Dear colleague,

In the first-order WKB rule, the highest vibrational levels of a diatomic molecule with an inverse-power tail, $n>2$, follow to leading order a power law whose exponent and slope depend on that tail, while the rest of the well enters through one constant. For a tail $V(r)=D-C_n/r^n$ with $n>2$ the law is

$$D-E_v=\left[H_n\,(v_D-v)\right]^{2n/(n-2)},\qquad H_n=\frac{(n-2)\,\hbar}{C_n^{1/n}}\sqrt{\frac{\pi}{2\mu}}\;\frac{\Gamma(1+1/n)}{\Gamma(1/2+1/n)} .$$

Below I derive it from the semiclassical quantisation rule, find the order of the correction, and work it through for a model of your iodine $B$ state.

## Premises and conventions

The two atoms have reduced mass $\mu$ and zero rotational angular momentum, so $V(r)$ contains no centrifugal term. $D$ is the dissociation limit, $E$ the energy of a level, and $\varepsilon=D-E>0$ its binding energy measured from the limit. I write $W(r)=D-V(r)$ for the depth of the potential below the limit. Four premises are used.

1. The levels are those of the first-order WKB (Bohr–Sommerfeld) rule with two turning points,
$$\int_{r_1}^{r_2}\sqrt{2\mu\,[E-V(r)]}\;dr=\pi\hbar\left(v+\tfrac12\right),\qquad v=0,1,2,\dots$$
2. $W$ is continuous, negative for $r<r_0$ and positive for $r>r_0$. Thus $r_0$ is the inner turning point at the dissociation limit.
3. Near $r_0$ the function $W$ is continuously differentiable, with $W'(r_0)>0$.
4. Beyond some distance $r_t>r_0$ the tail is $W(r)=C_n/r^n$, with $C_n>0$ and $n>2$.

The limit $\varepsilon\to0$ is taken within the rule of premise 1. The result is therefore a statement about the levels which that rule assigns.

## Step 1: the constant $v_D$

The rule defines $v$ as a continuous function of $\varepsilon$; the levels lie where this function takes integer values. With $E-V=W-\varepsilon$ it reads

$$v(\varepsilon)+\tfrac12=\frac{\sqrt{2\mu}}{\pi\hbar}\int\sqrt{(W-\varepsilon)_+}\;dr ,$$

where $(y)_+$ equals $y$ for $y>0$ and zero otherwise. At $\varepsilon=0$ the integrand falls off as $r^{-n/2}$, which is integrable at infinity because $n>2$. Hence the number

$$v_D=\frac{\sqrt{2\mu}}{\pi\hbar}\int_{r_0}^{\infty}\sqrt{W(r)}\;dr-\tfrac12$$

is finite. It depends on the potential at all $r>r_0$, inner well and tail together, and nothing in its definition makes it an integer. It is the value that $v$ reaches at the dissociation limit.

## Step 2: from the action to an energy integral

For each fixed $r$,

$$\sqrt{W_+}-\sqrt{(W-\varepsilon)_+}=\frac12\int_0^{\varepsilon}\frac{\theta(W-\varepsilon')}{\sqrt{W-\varepsilon'}}\;d\varepsilon' ,$$

with $\theta$ the unit step. If $W>\varepsilon$, the right side integrates to $\sqrt W-\sqrt{W-\varepsilon}$. If $0<W\le\varepsilon$, the step cuts the integral at $\varepsilon'=W$ and leaves $\sqrt W$. If $W\le0$, both sides vanish.

Integrate over $r$. The integrand is non-negative, so Tonelli's theorem allows the order of integration to be exchanged, and

$$v_D-v(\varepsilon)=\frac{\sqrt{2\mu}}{2\pi\hbar}\int_0^{\varepsilon}T(\varepsilon')\,d\varepsilon',\qquad T(\varepsilon)=\int_{r_1(\varepsilon)}^{r_2(\varepsilon)}\frac{dr}{\sqrt{W(r)-\varepsilon}} .$$

Since $T$ is positive, $v$ falls strictly as $\varepsilon$ grows, so each integer $v$ belongs to at most one energy. The task is now to find how $T$ behaves for small $\varepsilon$.

## Step 3: the tail contribution

The outer turning point satisfies $C_n/r_2^n=\varepsilon$, which gives $r_2=(C_n/\varepsilon)^{1/n}$. Extend the tail formally down to $r=0$ and call the resulting integral $T_0$. With $r=r_2x$,

$$T_0(\varepsilon)=\int_0^{r_2}\frac{dr}{\sqrt{C_n/r^n-\varepsilon}}=\frac{r_2}{\sqrt{\varepsilon}}\int_0^1\frac{x^{n/2}}{\sqrt{1-x^n}}\;dx .$$

Substitute $x=\sin^{2/n}\theta$, where $\theta$ is now an angle. Then $x^{n/2}=\sin\theta$, $\sqrt{1-x^n}=\cos\theta$ and $dx=\tfrac2n\sin^{2/n-1}\theta\,\cos\theta\,d\theta$. The cosines cancel, and the beta integral gives

$$\int_0^1\frac{x^{n/2}}{\sqrt{1-x^n}}\;dx=\frac2n\int_0^{\pi/2}\sin^{2/n}\theta\;d\theta=\frac{\sqrt\pi}{n}\,\frac{\Gamma(1/2+1/n)}{\Gamma(1+1/n)} .$$

Inserting $r_2$ gives

$$T_0(\varepsilon)=\frac{\sqrt\pi}{n}\,\frac{\Gamma(1/2+1/n)}{\Gamma(1+1/n)}\;C_n^{1/n}\,\varepsilon^{-(n+2)/(2n)} .$$

This diverges as $\varepsilon\to0$.

## Step 4: the inner well adds a bounded term

The true $T$ differs from $T_0$ in the region $r<r_t$:

$$T(\varepsilon)-T_0(\varepsilon)=\int_{r_1(\varepsilon)}^{r_t}\frac{dr}{\sqrt{W-\varepsilon}}-\int_0^{r_t}\frac{dr}{\sqrt{C_n/r^n-\varepsilon}} .$$

I show that both integrals stay bounded. By premise 3 there are positive numbers $s$ and $\delta$, with $r_0+\delta<r_t$, such that $W'\ge s$ on $[r_0,r_0+\delta]$. On $[r_0+\delta,r_t]$ the continuous function $W$ is positive, so it has a positive minimum $m$. Take $\varepsilon\le m/2$.

- **Near the inner wall.** Since $W(r_0+\delta)\ge m>\varepsilon$, the turning point $r_1$ lies inside $[r_0,r_0+\delta]$. There $W-\varepsilon\ge s\,(r-r_1)$ for $r\ge r_1$, so this piece contributes at most $2\sqrt{\delta/s}$.
- **Between wall and tail.** Here $W-\varepsilon\ge m/2$, so the contribution is at most $(r_t-r_0)\sqrt{2/m}$.
- **The subtracted integral.** For $r\le r_t$ we have $C_n/r^n\ge C_n/r_t^n\ge m\ge2\varepsilon$, hence $C_n/r^n-\varepsilon\ge C_n/(2r^n)$. The integral is at most $\sqrt{2/C_n}\;r_t^{\,n/2+1}/(n/2+1)$.

None of these bounds depends on $\varepsilon$. The same estimates show that there are two turning points for these energies: one in the wall interval, where $W$ rises, and one in the tail, where it falls. Therefore

$$T(\varepsilon)=T_0(\varepsilon)+O(1)\qquad(\varepsilon\to0).$$

## Step 5: integration and result

The exponent in $T_0$ obeys $(n+2)/(2n)<1$ because $n>2$, so the integral from zero converges:

$$\int_0^{\varepsilon}\varepsilon'^{-(n+2)/(2n)}\,d\varepsilon'=\frac{2n}{n-2}\,\varepsilon^{(n-2)/(2n)} .$$

Put this into the relation of Step 2. The factors $n$ and 2 cancel, and

$$v_D-v=\frac{C_n^{1/n}}{(n-2)\,\hbar}\sqrt{\frac{2\mu}{\pi}}\;\frac{\Gamma(1/2+1/n)}{\Gamma(1+1/n)}\;\varepsilon^{(n-2)/(2n)}+O(\varepsilon)=\frac{\varepsilon^{(n-2)/(2n)}}{H_n}+O(\varepsilon),$$

with $H_n$ as given at the start. Relative to the leading term, the correction is of order $\varepsilon^{(n+2)/(2n)}$, which vanishes at the limit. Solving for $\varepsilon$ gives

$$D-E_v=\left[H_n\,(v_D-v)\right]^{2n/(n-2)}\left[1+O\!\left(\varepsilon^{(n+2)/(2n)}\right)\right].$$

The leading factor is the LeRoy–Bernstein formula.

## What you can read from your levels

Four consequences follow at leading order.

**A straight line in $v$.** The quantity $(D-E_v)^{(n-2)/(2n)}$ is linear in $v$, with slope $-H_n$, and reaches zero at $v=v_D$. For $n=5$ the power is $3/10$.

**A straight line in $E$.** Step 2 gives $dE/dv=2\pi\hbar/[\sqrt{2\mu}\,T]$. With $T_0$ in place of $T$ this becomes

$$\frac{dE}{dv}=\frac{2n}{n-2}\,H_n\,(D-E)^{(n+2)/(2n)} .$$

Hence $(dE/dv)^{2n/(n+2)}$ is linear in $E$ and vanishes at $E=D$. This locates the limit without prior knowledge of $v_D$. For $n=5$ the power is $10/7$.

**The tail coefficient.** Solving the definition of $H_n$ for $C_n$ gives

$$C_n=\left[\frac{(n-2)\,\hbar}{H_n}\sqrt{\frac{\pi}{2\mu}}\;\frac{\Gamma(1+1/n)}{\Gamma(1/2+1/n)}\right]^n .$$

At fixed $n$ and $\mu$, a small relative error in the slope thus appears $n$ times larger in $C_n$, with opposite sign.

**Isotopic substitution.** If $V(r)$ is kept and $\mu$ is changed, $H_n$ scales as $\mu^{-1/2}$ and $v_D+\tfrac12$ scales as $\mu^{1/2}$.

## Illustration: a model of the iodine $B$ state

Take two iodine atoms of mass 126.9 u each, so that $\mu$ is half of this, and a tail with $n=5$. The remaining parameters are assumed: $C_5=$ 40 eV Å$^5$, a tail that begins at $a=$ 2.5 Å, and a linear inner wall that crosses the dissociation limit at $b=$ 2 Å. With $U=C_5/a^5$ the model is

$$W(r)=U\,\frac{r-b}{a-b}\quad(r\le a),\qquad W(r)=U\left(\frac ar\right)^5\quad(r\ge a).$$

It meets premises 2 to 4 with $r_0=b$. The depth at $r=a$ is $U=$ 0.410 eV. All energies below belong to this model.

**The constant $v_D$.** The wall contributes $\int_b^a\sqrt{(r-b)/(a-b)}\,dr=\tfrac23(a-b)$ and the tail $\int_a^\infty(a/r)^{5/2}dr=\tfrac23a$. Therefore

$$v_D=\frac{2\,(2a-b)\sqrt{2\mu U}}{3\pi\hbar}-\frac12 ,$$

which is 70.49. The highest level label is the largest integer below it, 70.

**The slope.** Since $C_5^{1/5}=aU^{1/5}$, it is convenient to write $H_5=\eta\,U^{3/10}$ with the pure number

$$\eta=\frac{3\hbar}{a}\sqrt{\frac{\pi}{2\mu U}}\;\frac{\Gamma(6/5)}{\Gamma(7/10)} ,$$

which is 0.0135. The formula then reads $D-E_v=U\,[\eta\,(v_D-v)]^{10/3}$.

**The check.** Insert each energy from the formula into the full quantisation integral of the model, inner wall included. With $e=(D-E_v)/U$ and, in the tail, $r=r_2x$, that integral returns the number

$$\tilde v=\frac{\sqrt{2\mu U}}{\pi\hbar}\left[\frac23(a-b)(1-e)^{3/2}+a\,e^{3/10}\int_{e^{1/5}}^{1}\sqrt{x^{-5}-1}\;dx\right]-\frac12 .$$

If the formula reproduced the rule without error, $\tilde v$ would equal $v$.

| $v$ | $(D-E_v)/hc$ in cm$^{-1}$ | $r_2=a\,e^{-1/5}$ in Å | $\tilde v$ |
|---|---|---|---|
| 65 | 0.564 | 14.2 | 64.999 |
| 60 | 4.88 | 9.21 | 59.993 |
| 55 | 17.9 | 7.10 | 54.973 |
| 50 | 45.5 | 5.89 | 49.931 |

The mismatch between $\tilde v$ and $v$ is below one tenth of a vibrational quantum for all four levels, and it shrinks from each row to the next higher level. For the level $v=$ 65 of the model, the leading-order formula thus gives a binding energy of 0.564 cm$^{-1}$ below the dissociation limit.

$v$, treated as continuous, is the variable against which the mismatch $\tilde v-v$ is plotted, with $n=5$, the atomic mass 126.9 u, $C_5=$ 40 eV Å$^5$, $a=$ 2.5 Å and $b=$ 2 Å held fixed. The curve lies below zero and flattens towards it as $v$ approaches $v_D$, so the leading-order formula becomes more accurate near the dissociation limit.

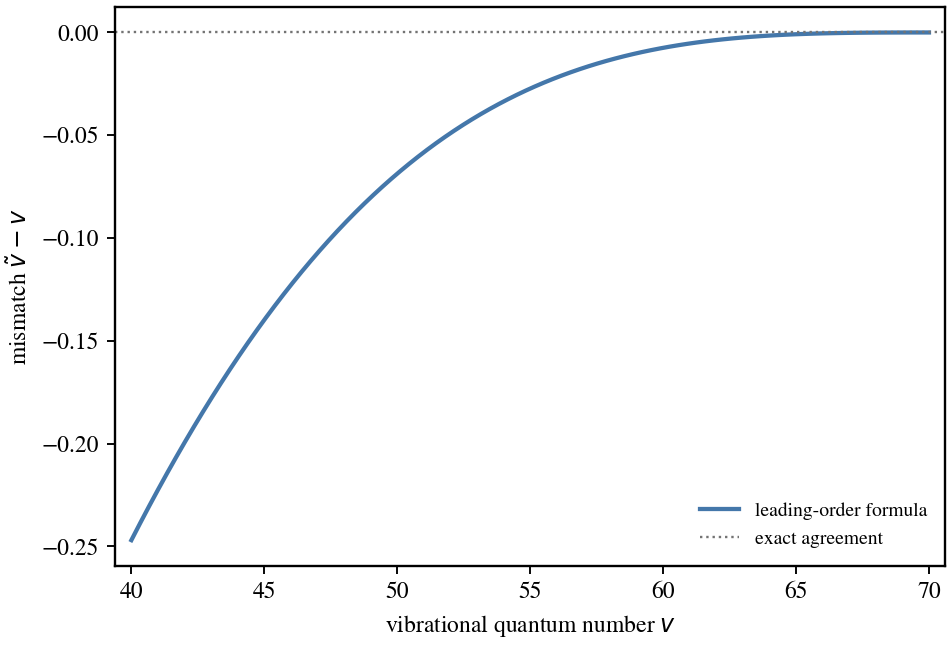

